Dear colleague,

The singlet-triplet interval of $1s2s$ in a two-electron ion has a leading term that can be worked out by hand. It follows from expanding the energy in powers of $1/Z$, with a first-order coefficient built from hydrogenic integrals. I derive the expansion for $N$ electrons, evaluate the coefficient for $1s^2$, $1s2s$ and $1s^22s$, and then apply it to Be$^{2+}$ and O$^{6+}$.

## Premises and scaling

The Hamiltonian is nonrelativistic, and the nucleus is a fixed point charge $Z$. Lengths are in bohr and energies in hartree ($E_h$):

$$H=\sum_{i=1}^{N}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}} .$$

Introduce $\boldsymbol\rho_i=Z\mathbf r_i$. Each Laplacian gains a factor $Z^2$, since $\nabla_{\mathbf r}=Z\nabla_{\boldsymbol\rho}$. Each inverse distance gains a factor $Z$, so the nuclear attraction, which already carries one $Z$, also scales as $Z^2$. Therefore

$$H=Z^2\left(H_0+\lambda V\right),\qquad \lambda=\frac1Z,$$

$$H_0=\sum_i\left(-\tfrac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad V=\sum_{i<j}\frac1{\rho_{ij}} .$$

Neither $H_0$ nor $V$ contains $Z$. If $\varepsilon(\lambda)$ is an eigenvalue of $H_0+\lambda V$, the energy of the ion is $E(Z)=Z^2\varepsilon(1/Z)$.

## Why a power series exists

$H_0$ and $V$ both conserve $L$, $S$, their projections and parity, so I work within one symmetry sector with fixed projections. The repulsion $V$ is bounded relative to $H_0$ with relative bound zero (Kato). By the Kato–Rellich theorem, an isolated, simple eigenvalue of $H_0$ in the sector then continues to an eigenvalue analytic in $\lambda$ near $\lambda=0$:

$$\varepsilon(\lambda)=E_0+\lambda E_1+\lambda^2E_2+\lambda^3E_3+\cdots$$

Multiplication by $Z^2$ gives

$$\boxed{E(Z)=Z^2E_0+ZE_1+E_2+\frac{E_3}{Z}+\cdots}$$

The electrons in $H_0$ are independent and see unit nuclear charge, so

$$E_0=-\sum_i\frac1{2n_i^2}.$$

The conditions of the theorem hold for the three configurations:

* **$1s^2$:** $E_0=-1$. This is the lowest two-electron level and is simple.
* **$1s2s$:** $E_0=-\tfrac58$. This value requires one electron with $n=1$ and one with $n=2$. The other configuration of that kind, $1s2p$, has $L=1$. For $L=0$ the level is therefore simple in the singlet sector and in the triplet sector.
* **$1s^22s$:** $E_0=-\tfrac98$. This value requires two electrons with $n=1$ and one with $n=2$. The alternative $1s^22p$ again has $L=1$.

The continuum of $H_0$ starts at $-\tfrac12$ for two electrons and at $-1$ for three, where one electron is free at zero energy and the others are in their lowest level. All three values of $E_0$ lie below the respective threshold, so the levels are isolated.

If several states of one sector share the same $E_0$, the possible $E_1$ are the eigenvalues of the matrix of $V$ among those states. This occurs for $1s^22s^2$ and $1s^22p^2$, which both contain an even $^1S$ state. The three cases treated here need no such matrix.

## The first-order coefficient

Write the eigenfunction as $\phi_0+\lambda\phi_1+\cdots$, with $\phi_0$ normalized. The terms linear in $\lambda$ of the eigenvalue equation are

$$(H_0-E_0)\phi_1+(V-E_1)\phi_0=0 .$$

Take the inner product with $\phi_0$. The first term vanishes because $H_0$ is Hermitian and $(H_0-E_0)\phi_0=0$. What remains is

$$E_1=\langle\phi_0|V|\phi_0\rangle .$$

For two electrons in different $s$ orbitals $a$ and $b$, the spatial functions are

$$\phi_0^{\pm}=\frac{a(1)b(2)\pm b(1)a(2)}{\sqrt2}.$$

The plus sign belongs to the antisymmetric spin singlet and the minus sign to the symmetric spin triplet, so that the total function is antisymmetric. Squaring $\phi_0^\pm$ gives two equal direct terms and two equal cross terms:

$$E_1^{\pm}=J_{ab}\pm K_{ab},$$

$$J_{ab}=\iint\frac{a^2(1)\,b^2(2)}{\rho_{12}}\,d^3\rho_1d^3\rho_2,\qquad K_{ab}=\iint\frac{a(1)b(1)\,a(2)b(2)}{\rho_{12}}\,d^3\rho_1d^3\rho_2 .$$

For $1s^2$ the spatial function is $a(1)a(2)$, and $E_1=J_{aa}$.

The state $1s^22s\;{}^2S$ is a single determinant with spin orbitals $1s\!\uparrow$, $1s\!\downarrow$, $2s\!\uparrow$. By the Slater–Condon rules each pair contributes a direct integral, and each pair of parallel spins also contributes minus an exchange integral. There are three pairs, one of them ($1s\!\uparrow$, $2s\!\uparrow$) parallel:

$$E_1(1s^22s)=J_{1s1s}+2J_{1s2s}-K_{1s2s}.$$

## The three integrals

From here on $r$ and $s$ denote scaled radii. With $P=rR$, where $R$ is the radial function, the hydrogenic orbitals for unit charge are

$$P_{1s}=2r\,e^{-r},\qquad P_{2s}=\frac{r}{\sqrt2}\left(1-\frac r2\right)e^{-r/2},\qquad\int_0^\infty P^2dr=1 .$$

The orbital densities and the product $1s\,2s$ are spherical. The average of $1/\rho_{12}$ over the angle between the two position vectors is $1/r_>$, where $r_>$ is the larger radius. Each integral thus becomes a double radial integral with kernel $1/r_>$.

**Potential of a $1s$ electron.** Split the integral over its radius $s$ at $s=r$:

$$Y(r)=\frac1r\int_0^r4s^2e^{-2s}ds+\int_r^\infty4s\,e^{-2s}ds .$$

The first integral is $1-e^{-2r}(1+2r+2r^2)$ and the second is $e^{-2r}(1+2r)$. Hence

$$Y(r)=\frac1r-e^{-2r}\left(1+\frac1r\right).$$

**Direct integral $1s1s$.** Using $\int_0^\infty r^me^{-cr}dr=m!/c^{m+1}$,

$$J_{1s1s}=4\int_0^\infty\left[r\,e^{-2r}-(r+r^2)e^{-4r}\right]dr=4\left(\frac14-\frac1{16}-\frac1{32}\right)=\frac58 .$$

**Direct integral $1s2s$.** Here $P_{2s}^2=\tfrac12r^2(1-r+\tfrac14r^2)e^{-r}$. The $1/r$ part of $Y$ contributes

$$\frac12\int_0^\infty\left(r-r^2+\frac{r^3}4\right)e^{-r}dr=\frac12\left(1-2+\frac32\right)=\frac14 .$$

In the remaining part the $r^2$ terms cancel, and the amount to subtract is

$$\frac12\int_0^\infty\left(r-\frac34r^3+\frac14r^4\right)e^{-3r}dr=\frac12\left(\frac19-\frac1{18}+\frac2{81}\right)=\frac{13}{324}.$$

The difference is

$$J_{1s2s}=\frac14-\frac{13}{324}=\frac{17}{81}.$$

**Exchange integral $1s2s$.** Let $f=P_{1s}P_{2s}=\sqrt2\,(r^2-\tfrac12r^3)e^{-3r/2}$. Its running integral is

$$F(r)=\int_0^rf(s)\,ds=\frac{\sqrt2}{3}\,r^3e^{-3r/2},$$

because the right side vanishes at $r=0$ and its derivative is $f$. The integrand $f(r)f(s)/r_>$ is symmetric in its two radii, so the region $s<r$ supplies half of the total:

$$K_{1s2s}=2\int_0^\infty\frac{f(r)F(r)}r\,dr=\frac43\int_0^\infty\left(r^4-\frac{r^5}2\right)e^{-3r}dr .$$

The last integral equals $\tfrac{24}{243}-\tfrac{60}{729}=\tfrac{12}{729}$, which gives

$$K_{1s2s}=\frac{16}{729}.$$

**Results.** Inserting the integrals yields

| State | $E_0$ | $E_1$ |
|---|---:|---:|
| $1s^2\;{}^1S$ | $-1$ | $5/8$ |
| $1s2s\;{}^1S$ | $-5/8$ | $169/729$ |
| $1s2s\;{}^3S$ | $-5/8$ | $137/729$ |
| $1s^22s\;{}^2S$ | $-9/8$ | $5/8+34/81-16/729$ |

The sum in the last row is 1.0228.

## The screened form

The first two terms can be absorbed into a square. It arises from a trial function: keep the shape of $\phi_0$ but give all its orbitals a common scale $\zeta$, so that they depend on $\zeta\mathbf r$.

At unit scale and unit nuclear charge, the virial theorem gives a kinetic energy $-E_0$ and a nuclear attraction $2E_0$. Kinetic energy scales as $\zeta^2$ and both Coulomb terms as $\zeta$. For nuclear charge $Z$ the mean energy is therefore

$$W(\zeta)=-E_0\zeta^2+(2E_0Z+E_1)\zeta .$$

Since $-E_0>0$, this parabola has a minimum. Setting $dW/d\zeta=0$ gives

$$\zeta=Z+\frac{E_1}{2E_0}=Z-\sigma,\qquad \sigma=-\frac{E_1}{2E_0}.$$

At this point $2E_0Z+E_1=2E_0\zeta$, so $W=-E_0\zeta^2+2E_0\zeta^2$, or

$$W_{\min}=E_0(Z-\sigma)^2=Z^2E_0+ZE_1+\frac{E_1^2}{4E_0}.$$

The first two terms agree with the expansion. The third replaces $E_2$ and all later terms by a value fixed by $E_0$ and $E_1$. For $1s^2$ the screening is $\sigma=5/16$, and for $1s^22s$ it is $\sigma=\tfrac49E_1=$ 0.4546.

For the lowest state of a symmetry sector, the variational principle requires $E(Z)\le W_{\min}$. Subtract the two common terms and let $Z$ grow without limit. This leaves

$$E_2\le\frac{E_1^2}{4E_0}.$$

The bound applies to $1s^2\;{}^1S$, $1s2s\;{}^3S$ and $1s^22s\;{}^2S$. This argument gives no bound for $1s2s\;{}^1S$, because $1s^2$ lies below it in the same sector.

## The $1s2s$ interval

Define $\Delta(Z)=E({}^1S)-E({}^3S)$. Both states have the same $E_0$, so the $Z^2$ terms cancel. The direct integral also cancels in the difference of the two $E_1$:

$$\Delta(Z)=2K_{1s2s}Z+\Delta_2+\frac{\Delta_3}{Z}+\cdots=\frac{32}{729}Z+\Delta_2+\frac{\Delta_3}Z+\cdots,$$

where $\Delta_k$ is the singlet value of $E_k$ minus the triplet value. The leading term is positive, so for sufficiently large $Z$ the singlet lies above the triplet.

The screened form assigns the two states the constants $\sigma_S=$ 0.1855 and $\sigma_T=$ 0.1503. Its interval is

$$\Delta_{\rm scr}(Z)=-\frac58\left[(Z-\sigma_S)^2-(Z-\sigma_T)^2\right]=\frac{32}{729}Z+\frac{J_{1s2s}K_{1s2s}}{E_0}.$$

The constant follows from $(J+K)^2-(J-K)^2=4JK$. It belongs to the trial functions and is not the coefficient $\Delta_2$, which requires the first-order functions $\phi_1$ of both states.

## Be$^{2+}$ and O$^{6+}$

For the two ions $Z=4$ and $Z=8$. Multiplying by the hartree gives:

| Ion | $\frac{32}{729}Z$ (eV) | $\Delta_{\rm scr}$ (eV) |
|---|---:|---:|
| Be$^{2+}$ | 4.778 | 4.577 |
| O$^{6+}$ | 9.556 | 9.355 |

The first column is the leading term of each interval, and the second is its screened estimate. Neither column contains the true $\Delta_2$, so neither should be entered as a predicted line separation.

How do the two $1s2s$ levels part as the repulsion gains weight against the nuclear attraction? The plot shows $E/Z^2$ against $\lambda=1/Z$ for the singlet and the triplet, each to first order, $E_0+\lambda E_1$, and in the screened form, $E_0(1-\sigma\lambda)^2$. Both levels start at $-\tfrac58$ and the singlet rises faster, while the screened curves bend below the first-order lines, the singlet more than the triplet, which makes the screened interval the smaller one.

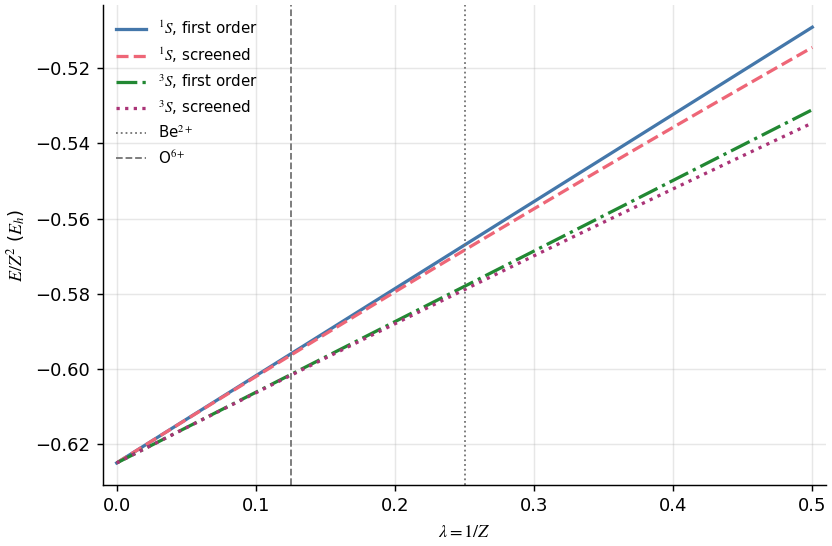

The growth of the interval from one ion to the other does not require $\Delta_2$. I take $\lambda=1/4$ and $\lambda=1/8$ to lie within the radius of convergence for both states. Subtraction then gives

$$\Delta(8)-\Delta(4)=\frac{128}{729}-\frac{\Delta_3}{8}-\frac{3\Delta_4}{64}-\cdots$$

The constant $\Delta_2$ has dropped out. Truncated before $\Delta_3$, the nonrelativistic interval grows by 4.778 eV between Be$^{2+}$ and O$^{6+}$. Both columns of the table give this same growth, since each is a straight line in $Z$ with slope $2K_{1s2s}$.